# Appendix A. Settling loss of coarse aggregates from a stirred slurry tank

## A.1 Premises and settling speed

A tank with vertical walls and a flat floor of area $A$ holds slurry to a depth $H$, with no inflow or outflow. The suspension is dilute, so that particles settle independently, and they neither join nor break up. Stirring moves particles within the liquid but carries none through its boundaries. A particle that settles on the floor is not resuspended. The loss per unit area and time is taken to be the settling speed $v$ times the number concentration just above the floor.

The particles are porous fumed-silica aggregates, modelled as spheres of outer diameter $d$, solid volume fraction $\phi$ and skeleton density $\rho_s$. Their pores are filled with the liquid, which has density $\rho_f<\rho_s$ and viscosity $\eta$. The pore liquid is taken to move with the aggregate, so the flow outside is that around an impermeable sphere of density

$$\rho_p=\phi\rho_s+(1-\phi)\rho_f .$$

Each aggregate is taken to sink through the surrounding liquid at its terminal speed under the gravitational acceleration $g$. For a particle Reynolds number $\mathrm{Re}=\rho_f vd/\eta\ll1$, the Stokes drag $3\pi\eta dv$ balances the buoyant weight $(\pi d^3/6)(\rho_p-\rho_f)g$. Hence

$$v=\frac{(\rho_p-\rho_f)\,g d^2}{18\eta}=\frac{\phi\,(\rho_s-\rho_f)\,g d^2}{18\eta}. \tag{A1}$$

## A.2 The general balance and the one-cell tank

For particles of one diameter, let $\bar c$ be the concentration averaged over the tank and $c_b$ the concentration just above the floor, averaged over its area. The suspended number $AH\bar c$ falls at the rate $Avc_b$. The surviving fraction $S(t)=\bar c(t)/\bar c(0)$ therefore obeys

$$\frac{d\ln S}{dt}=-\Gamma\,\frac{c_b}{\bar c},\qquad \Gamma=\frac{v}{H}. \tag{A2}$$

The stirring enters this balance through the ratio $c_b/\bar c$. A well-mixed tank is a single cell with $c_b=\bar c$, and (A2) integrates to the general statement

$$S_{\rm mix}(t)=\exp\left(-\frac{vt}{H}\right). \tag{A3}$$

## A.3 The two-layer model

A single cell has no internal mixing rate. Two cells are the fewest in which mixing competes with settling, so that (A3) can be obtained as a limit.

Divide the tank into two uniform layers of thickness $H/2$, with concentration $c_1$ above and $c_2$ below. Settling carries a flux $vc_1$ from the upper layer to the lower one, and a flux $vc_2$ from the lower layer to the deposit. Stirring exchanges equal volumes of liquid between the layers at a speed $u>0$, which adds a net downward flux $u(c_1-c_2)$. The two balances are

$$\frac H2\,\dot c_1=-(u+v)\,c_1+u\,c_2,\qquad \frac H2\,\dot c_2=(u+v)(c_1-c_2). \tag{A4}$$

Their sum is (A2) with $\bar c=(c_1+c_2)/2$ and $c_b=c_2$. Define the mixing parameter

$$r=\sqrt{\frac{u}{u+v}},\qquad 0<r<1 .$$

Since $u+v=v/(1-r^2)$, equations (A4) become

$$\frac{d}{dt}\begin{pmatrix}c_1\\c_2\end{pmatrix}=\frac{2\Gamma}{1-r^2}\begin{pmatrix}-1&r^2\\1&-1\end{pmatrix}\begin{pmatrix}c_1\\c_2\end{pmatrix}.$$

The eigenvectors are $(r,1)$ and $(-r,1)$. They decay at the slow and fast rates

$$\lambda_s=\frac{2\Gamma}{1+r},\qquad \lambda_f=\frac{2\Gamma}{1-r}, \tag{A5}$$

respectively. For a uniform start, $c_1(0)=c_2(0)=c_0$, the solution is

$$\frac{1}{c_0}\begin{pmatrix}c_1\\c_2\end{pmatrix}=\frac{1+r}{2r}\begin{pmatrix}r\\1\end{pmatrix}e^{-\lambda_st}-\frac{1-r}{2r}\begin{pmatrix}-r\\1\end{pmatrix}e^{-\lambda_ft}. \tag{A6}$$

The mean of the two components gives the surviving fraction:

$$S(t)=\frac{(1+r)^2e^{-\lambda_st}-(1-r)^2e^{-\lambda_ft}}{4r}. \tag{A7}$$

When $u/v\to\infty$, the parameter $r$ tends to 1. The weight of the fast mode then vanishes, the weight of the slow mode tends to 1, and $\lambda_s\to\Gamma$. Equation (A7) reduces to (A3), from which the exchange speed has dropped out.

The departure from this limit can be bounded at all times. From (A6),

$$\frac{c_1}{c_2}=r\,\frac{1+q}{1-q},\qquad q=\frac{1-r}{1+r}\,e^{-(\lambda_f-\lambda_s)t}.$$

As $q$ decays, $c_1/c_2$ falls monotonically from 1 to $r$. The instantaneous loss rate in (A2) equals $2\Gamma/(1+c_1/c_2)$, so it rises from $\Gamma$ to $\lambda_s$. The relative excess of the final rate satisfies

$$\frac{\lambda_s}{\Gamma}-1=\frac{v/u}{\left(1+\sqrt{1+v/u}\right)^2}\le\frac{v}{4u}.$$

Integrating the loss rate over time gives

$$\exp\left[-\Gamma t\left(1+\frac{v}{4u}\right)\right]\le S(t)\le e^{-\Gamma t}. \tag{A8}$$

Thus, from a uniform start, no exchange speed makes the loss in this model slower than (A3).

## A.4 Comparison with a continuous column

Replace the two layers by a column with a uniform mixing diffusivity $D$. Let $x$ be the height above the floor in units of $H$, and define the Péclet number $\mathrm{Pe}=vH/D$. Conservation of particles reads

$$\frac{\partial c}{\partial t}=\Gamma\left(\frac{1}{\mathrm{Pe}}\frac{\partial^2c}{\partial x^2}+\frac{\partial c}{\partial x}\right). \tag{A9}$$

At the floor the mixing flux vanishes, so $\partial_xc=0$ at $x=0$. At the surface the total flux vanishes, so $\partial_xc+\mathrm{Pe}\,c=0$ at $x=1$. The mode

$$c\propto e^{-\mathrm{Pe}\,x/2}\cos\left[\mu\left(x-\tfrac12\right)\right]e^{-\lambda_0t}$$

solves (A9) if $\lambda_0/\Gamma=(\mu^2+\mathrm{Pe}^2/4)/\mathrm{Pe}$. Both boundary conditions give the same equation for $\mu$, and using it to eliminate Pe from the rate yields

$$\mathrm{Pe}=2\mu\tan\frac\mu2,\qquad \frac{\lambda_0}{\Gamma}=\frac{\mu}{\sin\mu}. \tag{A10}$$

For the root with $0<\mu<\pi$ the mode has no node, so by the Sturm–Liouville theorem it is the slowest one. Its rate exceeds $\Gamma$ because $\sin\mu<\mu$.

To match the two descriptions, write the diffusive flux between the layer centres, a distance $H/2$ apart, as $u(c_1-c_2)$. This sets $u=2D/H$ and $r=(1+\mathrm{Pe}/2)^{-1/2}$. Expanding (A5) and (A10), with $\mu^2=\mathrm{Pe}+O(\mathrm{Pe}^2)$, gives

$$\frac{\lambda_s}{\Gamma}=1+\frac{\mathrm{Pe}}{8}+O(\mathrm{Pe}^2),\qquad \frac{\lambda_0}{\Gamma}=1+\frac{\mathrm{Pe}}{6}+O(\mathrm{Pe}^2). \tag{A11}$$

Both models reach the rate $v/H$ as $\mathrm{Pe}\to0$, so the premise "well mixed" means $vH/D\ll1$. The two-layer model reproduces 3/4 of the column's first-order correction.

How small must Pe be for the tank to count as well mixed? The figure shows the slowest rates (A5) and (A10), in units of $\Gamma$, against Pe: the column exceeds the well-mixed rate by only 2.7% at Pe = 0.164, but by 29% at Pe = 1.64. For weaker mixing the two models part, since the two-layer rate stays below $2\Gamma$ while that of the column keeps growing.

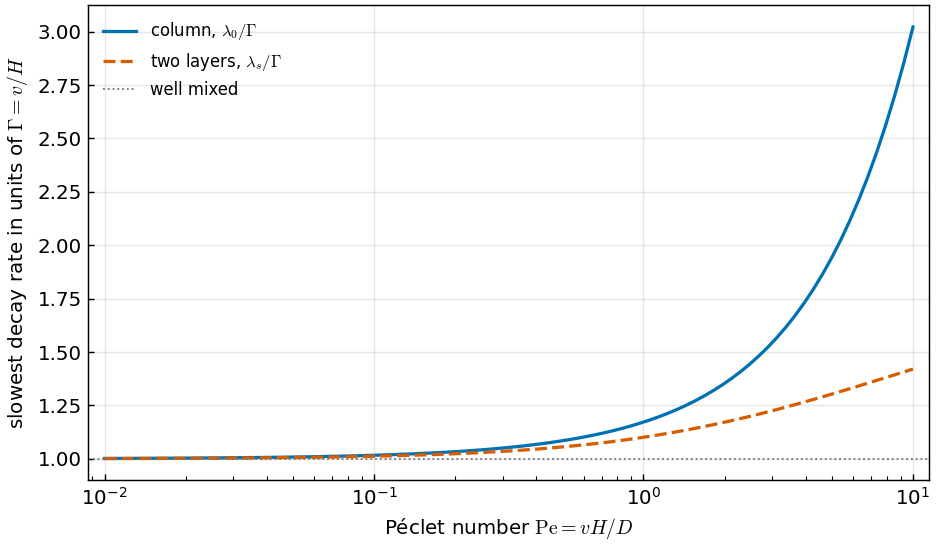

## A.5 Numbers for a model slurry

Take aggregates with $d$ = 5 µm in a tank of depth $H$ = 0.5 m, with $g$ = 9.81 m/s². The assumed model parameters are $\phi$ = 0.2, $\rho_s$ = 2200 kg/m³, $\rho_f$ = 1000 kg/m³ and $\eta$ = 0.001 Pa s. The results below belong to this model slurry.

The liquid-filled aggregate has $\rho_p$ = 1240 kg/m³. Equation (A1) gives $v$ = 3.27 µm/s and Re = 1.6 × 10⁻⁵, which satisfies the Stokes condition. The well-mixed decay time is $H/v$ = 42.5 h, and the half-life is $(H/v)\ln2$ = 29.4 h.

The table evaluates (A5), (A10) and (A7) for three assumed diffusivities and a holding time of 48 h.

| $D$ (mm²/s) | Pe | $\lambda_s/\Gamma$, two layers | $\lambda_0/\Gamma$, column | $S$, two layers |
|---|---|---|---|---|
| 1 | 1.64 | 1.1483 | 1.2862 | 0.2793 |
| 10 | 0.164 | 1.0196 | 1.0274 | 0.3160 |
| 100 | 0.0163 | 1.0020 | 1.0027 | 0.3223 |
| well mixed | 0 | 1 | 1 | 0.3230 |

As the mixing grows stronger, the surviving fraction approaches the value of (A3) from below. A compact sphere ($\phi=1$) of the same diameter settles faster by the factor $1/\phi$, and its well-mixed surviving fraction after the same time is 0.0035.

If all sizes share the same $\phi$ and each is well mixed, (A1) and (A3) transform an initial size distribution $n(d,0)$ into

$$n(d,t)=n(d,0)\,e^{-(d/d_c)^2},\qquad d_c=\sqrt{\frac{18\eta H}{\phi\,(\rho_s-\rho_f)\,g\,t}}. \tag{A12}$$

After 48 h the cut-off diameter is $d_c$ = 4.70 µm. The surviving fractions are 0.956 at 1 µm, 0.323 at 5 µm and 0.0109 at 10 µm. The tank thus loses its coarse tail first, with a cut-off that moves to smaller diameters as $t^{-1/2}$.